\section{Efimov parameters from two trimer binding energies}

Two trimer binding energies at infinite scattering length determine the strength and the short-distance cutoff of the Efimov potential. We derive the spectrum, invert it for $^{39}$K data made for the exercise, and carry the errors of the data through to the number of trimers in a model with finite scattering length.

\subsection{Hyperradial potential}

Take three identical bosons of mass $m$ at positions $\mathbf{x}_i$, with the centre of mass at rest and zero total angular momentum. For each cyclic permutation $(ijk)$ define
\begin{equation}
\mathbf{r}_k=\mathbf{x}_j-\mathbf{x}_i,\qquad
\boldsymbol{\rho}_k=\frac{2}{\sqrt3}\left(\mathbf{x}_k-\frac{\mathbf{x}_i+\mathbf{x}_j}{2}\right),
\end{equation}
and write $r_k=R\sin\alpha_k$, $\rho_k=R\cos\alpha_k$. The hyperradius obeys $R^2=\frac23(r_1^2+r_2^2+r_3^2)$ and is the same for each $k$. In this convention the kinetic energy is $-(\hbar^2/2\mu)(\nabla_r^2+\nabla_\rho^2)$ with $\mu=m/2$. The interaction has zero range: the particles are free except where two coincide, and there the Bethe--Peierls condition with scattering length $a$ holds,
\begin{equation}
\frac{\partial(r_k\Psi)}{\partial r_k}=-\frac{r_k\Psi}{a}\qquad(r_k\to0).
\label{eq:ef-bp}
\end{equation}
We consider the channel described by the Faddeev sum
\begin{equation}
\Psi=\frac{f(R)}{\sqrt R}\sum_{k=1}^{3}\frac{\varphi(\alpha_k)}{r_k\rho_k},\qquad
\varphi(\alpha)=\sinh\left[s\left(\frac{\pi}{2}-\alpha\right)\right],
\label{eq:ef-faddeev}
\end{equation}
with $s>0$. The zero of $\varphi$ at $\alpha=\pi/2$ keeps each term finite at $\rho_k=0$. As $r_1\to0$, the other two hyperangles tend to $\pi/3$, where $r_k\rho_k=\sqrt3R^2/4$. Equation~\eqref{eq:ef-bp} then becomes
\begin{equation}
\varphi'(0)+\frac{8}{\sqrt3}\,\varphi\left(\frac{\pi}{3}\right)=-\frac{R}{a}\,\varphi(0).
\label{eq:ef-angle}
\end{equation}
At resonance, $1/a=0$, the hyperradius drops out and leaves
\begin{equation}
s\cosh\frac{\pi s}{2}=\frac{8}{\sqrt3}\sinh\frac{\pi s}{6},
\label{eq:ef-s0}
\end{equation}
whose positive root is $s_0=1.00624$. Since $\varphi''=s^2\varphi$, each term of Eq.~\eqref{eq:ef-faddeev} solves the free Schr\"odinger equation at energy $E$ if
\begin{equation}
-\frac{\hbar^2}{2\mu}f''-\frac{\hbar^2}{2\mu}\,\frac{s^2+1/4}{R^2}\,f=Ef.
\label{eq:ef-radial}
\end{equation}
For a binding energy $B=-E=\hbar^2\kappa^2/m$, the solution that decays at large $R$ is $f=\sqrt R\,K_{is}(\kappa R)$.

\subsection{Geometric spectrum}

We assume a hard wall at $R=r_0$, so that the levels follow from $K_{is}(z)=0$ with $z=\kappa r_0$. The zeros are found from $K_{is}=-\pi\,\mathrm{Im}\,I_{is}/\sinh\pi s$ and
\begin{equation}
I_{is}(z)=\frac{(z/2)^{is}}{\Gamma(1+is)}\,S(z),\qquad
S(z)=\sum_{k=0}^{\infty}\frac{(z^2/4)^k}{k!\,(1+is)_k},
\end{equation}
where $(1+is)_k$ is the rising factorial. With $\theta(s)=\mathrm{Im}\ln\Gamma(1+is)$, continuous from $\theta(0)=0$, the condition on the phase $\Phi$ of $I_{is}$ is
\begin{equation}
\Phi(z)=s\ln\frac z2-\theta(s)+\arg S(z)=-n\pi .
\label{eq:ef-phase}
\end{equation}

Three facts fix the range of the integer $n$. First, the Wronskian of $I_{is}$ and $I_{-is}$ gives $z|I_{is}|^2\Phi'=\pi^{-1}\sinh\pi s$, so $\Phi$ increases with $z$. Second, $(z\,d/dz)^2K_{is}=(z^2-s^2)K_{is}$, so the decaying solution has no zero for $z\ge s$. Third, $|S-1|\le e^{z^2/4}-1$, which places $\Phi$ at $z=s$ between $-\pi$ and $0$, both for $s_0$ and for the $s$ inferred below. Hence $n=1,2,\dots$, and $n=1$ is the ground state.

For $z\ll1$ we put $S=1$ and obtain
\begin{equation}
\kappa_n=\frac{2}{r_0}\exp\frac{\theta(s)-n\pi}{s},\qquad
B_n=\frac{\hbar^2\kappa_n^2}{m}.
\label{eq:ef-spectrum}
\end{equation}
From one level to the next the size $1/\kappa_n$ grows by $\lambda=e^{\pi/s}$ and the binding energy falls by $\lambda^2$. For $s=s_0$ these factors are 22.7 and 515.

\subsection{Data and inversion}

The following values are made for the exercise, for $^{39}$K atoms with $m=38.96$~amu. At resonance the two lowest trimers have
\begin{equation}
B_1/h=(275\pm5)~\mathrm{kHz},\qquad
B_2/h=(0.55\pm0.03)~\mathrm{kHz},
\end{equation}
and a second setting, off resonance, has $a=-(200\pm10)$~nm. The errors are independent standard deviations, and $m$ is taken as free of error. The relative errors are $\sigma_1=1.8\%$, $\sigma_2=5.5\%$ and $\sigma_a=5.0\%$.

The unknowns are $r_0$ and $s$. We leave $s$ free in Eq.~\eqref{eq:ef-radial}, so that the data test Eq.~\eqref{eq:ef-s0}; both inferred values are parameters of the hard-wall model. The ratio of the energies gives $s$, and either energy then gives $r_0$:
\begin{equation}
s=\frac{2\pi}{\ln(B_1/B_2)},\qquad
r_0=\frac{2\hbar}{\sqrt{mB_1}}\exp\frac{\theta(s)-\pi}{s}.
\label{eq:ef-inverse}
\end{equation}
With $B_1/B_2=500$ and $1/\kappa_1=30.7$~nm, we find $s=1.011$, $\theta=-0.301$ and $r_0=2.04$~nm. The identification of the levels is a premise of this result: labelling them $n$ and $n+1$ would leave $s$ unchanged and divide $r_0$ by $\lambda^{n-1}$.

The inferred parameters give $\kappa_1r_0=0.0664$. At these parameters, using the numerically determined zeros of $K_{is}$ in place of Eq.~\eqref{eq:ef-spectrum} raises $B_1$ by $0.11\%$ and changes $B_2$ by a smaller fraction. The error made by putting $S=1$ is thus below a tenth of $\sigma_1$.

\subsection{Propagation of errors}

We work to first order in the deviations $\epsilon_n=\delta\ln B_n$. Differentiating Eq.~\eqref{eq:ef-inverse} gives
\begin{equation}
\delta s=-\frac{s^2}{2\pi}(\epsilon_1-\epsilon_2),\qquad
\delta\ln r_0=-\frac{\epsilon_1}{2}+\frac{\pi-\theta+s\theta'}{s^2}\,\delta s,
\label{eq:ef-ds}
\end{equation}
where $\theta'=\mathrm{Re}\,\psi(1+is)$ and $\psi$ is the digamma function. Eliminating $\delta s$ from the second relation,
\begin{equation}
\delta\ln r_0=-\left(\tfrac12+c\right)\epsilon_1+c\,\epsilon_2,\qquad
c=\frac{\pi-\theta+s\theta'}{2\pi}=0.564.
\label{eq:ef-dr}
\end{equation}
For independent errors the variances and the covariance are
\begin{equation}
\begin{aligned}
\sigma_s^2&=\left(\frac{s^2}{2\pi}\right)^2(\sigma_1^2+\sigma_2^2),\\
\sigma_{\ln r_0}^2&=\left(\tfrac12+c\right)^2\sigma_1^2+c^2\sigma_2^2,\\
\mathrm{cov}(s,\ln r_0)&=\frac{s^2}{2\pi}\left[\left(\tfrac12+c\right)\sigma_1^2+c\,\sigma_2^2\right].
\end{aligned}
\end{equation}
The result of the inversion is
\begin{equation}
s=1.011\pm0.009,\qquad
r_0=(2.04\pm0.07)~\mathrm{nm},
\end{equation}
with a correlation coefficient of 0.97. The inferred $s$ lies 0.51 standard deviations above $s_0$, so the data are consistent with Eq.~\eqref{eq:ef-s0}.

If $s=s_0$ is imposed instead, each level yields its own wall radius through Eq.~\eqref{eq:ef-spectrum}, namely 2.01~nm and 1.98~nm, with $\delta\ln r_0=-\epsilon_n/2$. The mean of their logarithms with weights $\sigma_n^{-2}$ has the standard deviation $\frac12(\sigma_1^{-2}+\sigma_2^{-2})^{-1/2}$ and gives $r_0=(2.004\pm0.017)$~nm. Leaving $s$ free therefore enlarges the relative error of $r_0$ by a factor of 4.2.

The strength $s$ is varied in the figure, which shows the wall radius that Eq.~\eqref{eq:ef-spectrum} assigns to each level at fixed $B_1/h=275$~kHz and $B_2/h=0.55$~kHz, and with $B_2$ shifted by one standard deviation either way. The curves of the two levels cross at the result of the inversion, $s=1.011$ and $r_0=2.04$~nm, and a shift of $B_2$ slides the crossing along the curve of $B_1$, so that $s$ and $r_0$ rise or fall together. At $s=s_0$ the radius from $B_1$ lies within the error of the radius from $B_2$.

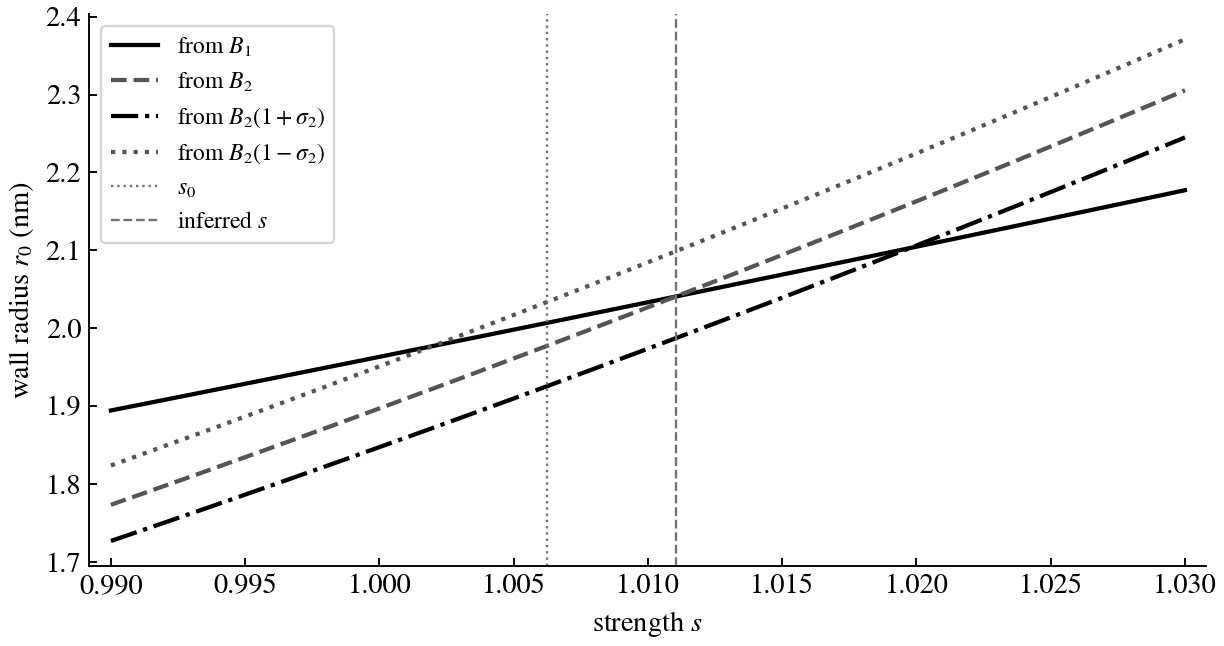

\subsection{Number of trimers off resonance}

Equation~\eqref{eq:ef-angle} contains $a$ through $R/a$, so the resonant potential is the limit $R\ll|a|$. We model a finite negative $a$ by keeping this potential, with the same $s$ and $r_0$, up to an assumed second hard wall at $R=|a|$. The zero-energy solution of Eq.~\eqref{eq:ef-radial} that vanishes at $r_0$ is $\sqrt R\,\sin[s\ln(R/r_0)]$. By Sturm's oscillation theorem, the number of negative-energy levels equals the number of its nodes between the walls. This is the integer part of
\begin{equation}
\nu=\frac{s}{\pi}\ln\frac{|a|}{r_0},
\end{equation}
provided $\nu$ is not an integer. With $\epsilon_a=\delta\ln|a|$, Eqs.~\eqref{eq:ef-ds} and \eqref{eq:ef-dr} give
\begin{equation}
\delta\nu=\frac{s}{\pi}\left[\epsilon_a+\left(\frac12+c-\frac{\nu}{2}\right)\epsilon_1-\left(c-\frac{\nu}{2}\right)\epsilon_2\right],
\end{equation}
and the three contributions add in quadrature. The two-parameter inversion yields $|a|/r_0=98$ and $\nu=1.476\pm0.016$. The errors of $s$ and $r_0$ partly cancel in $\nu$ because they are positively correlated, and the scattering length supplies $95\%$ of the variance. The model thus holds one trimer at this setting.

Level $n$ of the two-wall model reaches zero energy at $\nu=n$, that is, at $|a_n|=r_0\lambda^n$, with
\begin{equation}
\delta\ln|a_n|=-\left(\frac12+c-\frac n2\right)\epsilon_1+\left(c-\frac n2\right)\epsilon_2 .
\end{equation}
Its first trimer is therefore bound for $|a|$ above $(45.6\pm0.5)$~nm, and its second for $|a|$ above $(1020\pm24)$~nm.